\section{Variational bounds and scaling for a disc under mixed control}

\subsection*{Problem and dimensionless form}

A disc of radius $a$ lies in an insulating plane and feeds a half-space $z>0$ of uniform conductivity $\kappa$. The potential $\phi$ obeys Laplace's equation and vanishes at infinity. The disc is held at $V$, and linear interfacial kinetics with area-specific resistance $\rho$ give
\begin{equation}
\rho j=V-\phi(r,0),\qquad j=-\kappa\,\partial_z\phi|_{z=0},\qquad R=V/I .
\end{equation}
Steady diffusion to a first-order irreversible step is the same problem: put $\phi=c-c(\mathbf r)$ with bulk concentration $c$, $V=c$, $\kappa=D$, $\rho=1/k$ and $R=nFc/i$.

The dissipation of a trial flux of total current $I$ is
\begin{equation}
P[j]=\rho\int j^2\,dS+\iint\frac{j\,j'}{2\pi\kappa|\mathbf r-\mathbf r'|}\,dS\,dS' .
\end{equation}
Stationarity at fixed $I$ gives $\rho j+\phi=V$, hence $P=VI$. Both terms are positive, so this is the unique, axisymmetric minimum, and $R=\min P/I^2$.

The quantities $R,\kappa,\rho,a$ contain two independent units, ohm and metre, which leaves two groups:
\begin{equation}
4\kappa aR=f(W),\qquad W=\frac{\kappa\rho}{a}\quad\left(=\frac{D}{ka}\right).
\end{equation}
Set $x=r/a$ and $j=Iq(x)/(2\pi a^2)$, so that $\int_0^1xq\,dx=1$. The angular mean of $1/|\mathbf x-\mathbf x'|$ is
\begin{equation}
\frac2\pi\int_0^{\min(x,x')}\frac{dt}{\sqrt{x^2-t^2}\sqrt{x'^2-t^2}} ,
\end{equation}
since both equal $\frac{2}{\pi x_>}K$, with $K$ the complete elliptic integral of modulus $x_</x_>$. Therefore
\begin{equation}
f=\min_q\left\{\int_0^1g^2dt+\frac{2W}{\pi}\int_0^1xq^2dx\right\},\quad
g(t)=\frac2\pi\int_t^1\frac{xq\,dx}{\sqrt{x^2-t^2}},\quad \int_0^1g\,dt=1 .
\end{equation}

\subsection*{Two-sided bound}

By the Cauchy--Schwarz inequality $\int_0^1g^2dt\ge1$ and $\int_0^1xq^2dx\ge2$. The uniform trial $q=2$ has $g=(4/\pi)\sqrt{1-t^2}$. Hence
\begin{equation}
1+\frac{4W}{\pi}\le f\le\gamma+\frac{4W}{\pi},\qquad \gamma=\frac{32}{3\pi^2}.
\end{equation}
With $i_K=nF\pi a^2kc$ and $i_d=4nFDca$ this reads
\begin{equation}
\frac1{i_K}+\frac1{i_d}\le\frac1i\le\frac1{i_K}+\frac{\gamma}{i_d}.
\end{equation}
The upper bound comes from one trial flux, the lower from minimising the two dissipations separately. Their relative separation is below $\gamma-1$, that is 8.1 per cent.

\subsection*{Large $W$: small $a$, large $\kappa$ or large $\rho$}

Write $q=2+p$ with $\int_0^1xp\,dx=0$. The uniform flux produces the scaled surface potential $u=(8/\pi^2)E(x^2)$, where $E(m)$ is the complete elliptic integral of parameter $m$; its area mean is $\gamma$. The change in the functional is
\begin{equation}
2\int_0^1xpu\,dx+\int_0^1g_p^2dt+\frac{2W}{\pi}\int_0^1xp^2dx .
\end{equation}
Dropping the middle, non-negative term gives a lower bound, minimised by $p=-\pi(u-\gamma)/(2W)$. Using this $p$ as a trial restores a term of order $W^{-2}$. Thus
\begin{equation}
f=\frac{4W}{\pi}+\gamma-\frac{16v}{\pi^3W}+O(W^{-2}),\qquad v=\int_0^1E(m)^2dm-\frac{16}{9},
\end{equation}
with $v=$ 0.0240, or
\begin{equation}
R=\frac{\rho}{\pi a^2}+\frac{8}{3\pi^2\kappa a}-\frac{4v}{\pi^3\kappa^2\rho}+\dots
\end{equation}
As $ka/D\to0$ the gap between $f$ and its upper bound vanishes, while the gap to the lower bound tends to $\gamma-1$.

\subsection*{Small $W$: large $a$, small $\kappa$ or small $\rho$}

At $W=0$ the minimiser is $g=1$, $q=(1-x^2)^{-1/2}$, for which $\int xq^2dx$ diverges logarithmically at the edge. Two estimates fix the correction.

\emph{Above.} Average the fluxes $(s^2-x^2)^{-1/2}$, each confined to $x<s$, over $1-\delta<s<1$, and normalise. Since
\begin{equation}
\int_0^s\frac{x\,dx}{\sqrt{s^2-x^2}\sqrt{t^2-x^2}}=\operatorname{artanh}\frac st\qquad(s<t),
\end{equation}
and the mean of $-\ln|s-t|$ is $\ln(1/\delta)+3/2$,
\begin{equation}
f\le\frac{1-2\delta/3+(W/\pi)\left[\ln(2/\delta)+3/2\right]}{(1-\delta/2)^2}.
\end{equation}

\emph{Below.} Use $q^2\ge2qb-b^2$ with $b=(b_0^2-x^2)^{-1/2}$ and $b_0^2=1+\varepsilon$. Then $\int xqb\,dx=\int hg\,dt$ with $h=b_0/(b_0^2-t^2)$. Completing the square in $g$ gives
\begin{equation}
f\ge1+\frac W\pi\ln\frac{(1+b_0)^4}{b_0^2\varepsilon}-\frac{4W^2}{\pi^2}\left[\int_0^1h^2dt-\left(\int_0^1h\,dt\right)^2\right].
\end{equation}
The square bracket is $1/(2\varepsilon)+O(\ln^2\varepsilon)$. Choosing $\delta=3W/\pi$ and $\varepsilon=2W/\pi$ yields
\begin{equation}
f=1+\frac W\pi\left[\ln\frac1W+C(W)\right],\quad
\ln8\pi-1+o(1)\le C\le\ln\frac{2\pi}{3}+\frac52+o(1),
\end{equation}
so that
\begin{equation}
R=\frac1{4\kappa a}+\frac{\rho}{4\pi a^2}\left[\ln\frac{a}{\kappa\rho}+O(1)\right].
\end{equation}
Here the gap to the lower bound vanishes and the gap to the upper one tends to $\gamma-1$.

\subsection*{Crossovers and numbers}

The kinetic and primary resistances, $\rho/(\pi a^2)$ and $1/(4\kappa a)$, are equal at $a_*=4\kappa\rho/\pi$, or $4D/(\pi k)$ for diffusion. The large-$W$ expression through $W^{-1}$ is itself a lower bound; it exceeds $1+4W/\pi$ when $W>16v/[\pi^3(\gamma-1)]=$ 0.153.

Consider a model metal disc contact on a thick doped semiconductor, with assumed conductivity 100 S/cm and assumed contact resistivity 10 $\Omega\,\mu\mathrm{m}^2$. Its crossover radius is 127 nm. The column $f_5$ is the minimum over $q=\sum_{n=0}^{4}c_n(1-x^2)^{n/2}$, an upper bound that includes the uniform trial; $R_5=f_5/(4\kappa a)$.

\begin{center}
\begin{tabular}{cccccc}
$a$ (nm) & $W$ & $1+4W/\pi$ & $f_5$ & $\gamma+4W/\pi$ & $R_5$ (k$\Omega$)\\ \hline
10 & 10 & 13.7324 & 13.8119 & 13.8132 & 34.5\\
100 & 1 & 2.2732 & 2.3437 & 2.3540 & 0.586\\
1000 & 0.100 & 1.1273 & 1.1646 & 1.2081 & 0.0291
\end{tabular}
\end{center}

For a disc in a model dilute KCl solution, assume $\kappa=$ 0.1 S/m and $\rho=$ 1 $\Omega\,\mathrm{cm}^2$. The crossover radius is 12.7 $\mu$m. At $a=$ 10 $\mu$m, $W=$ 1, and the secondary resistance lies between 568 and 588 k$\Omega$.

The five-term minimum $f_5$ climbs from near the lower side of the two-sided bound to its upper side as $W$ increases. The plot shows $f_5-4W/\pi$ against $W$, the only parameter; with the kinetic term $4W/\pi$ subtracted, the two sides become the horizontal lines 1 and $\gamma$.

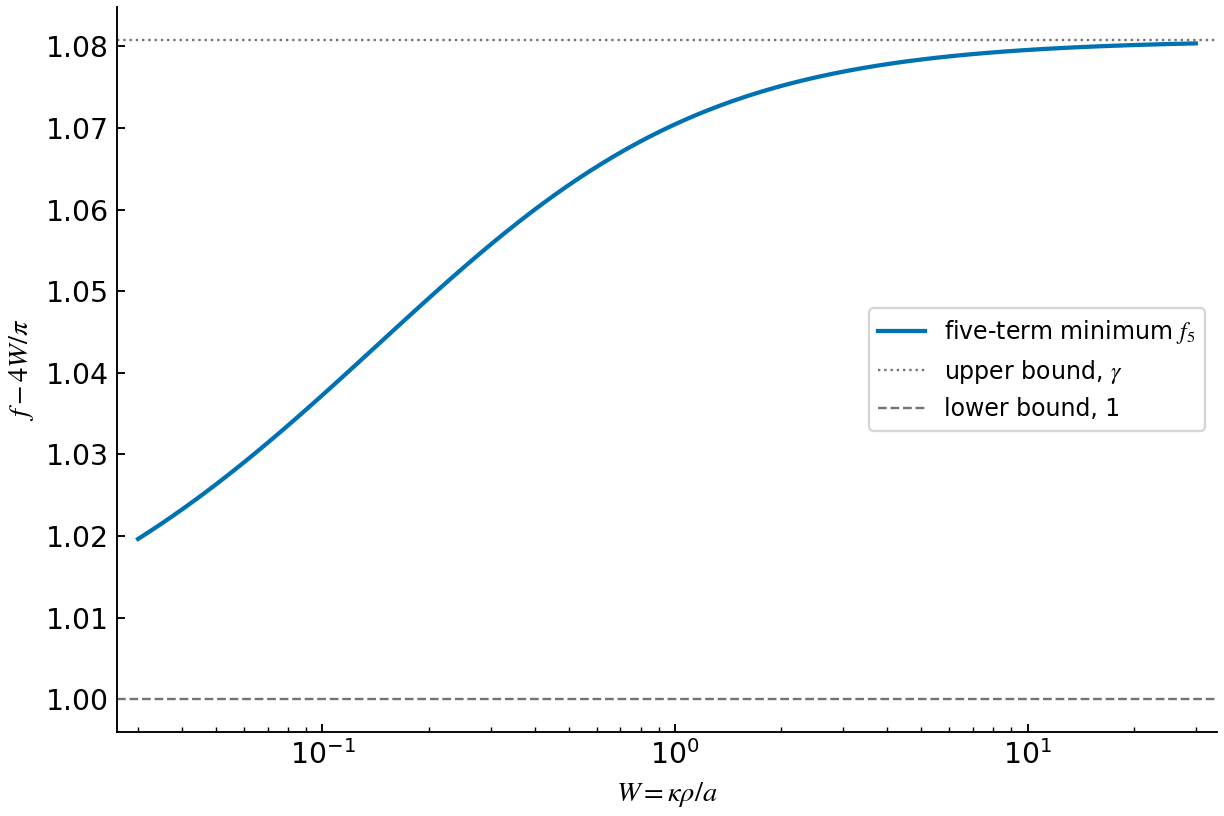

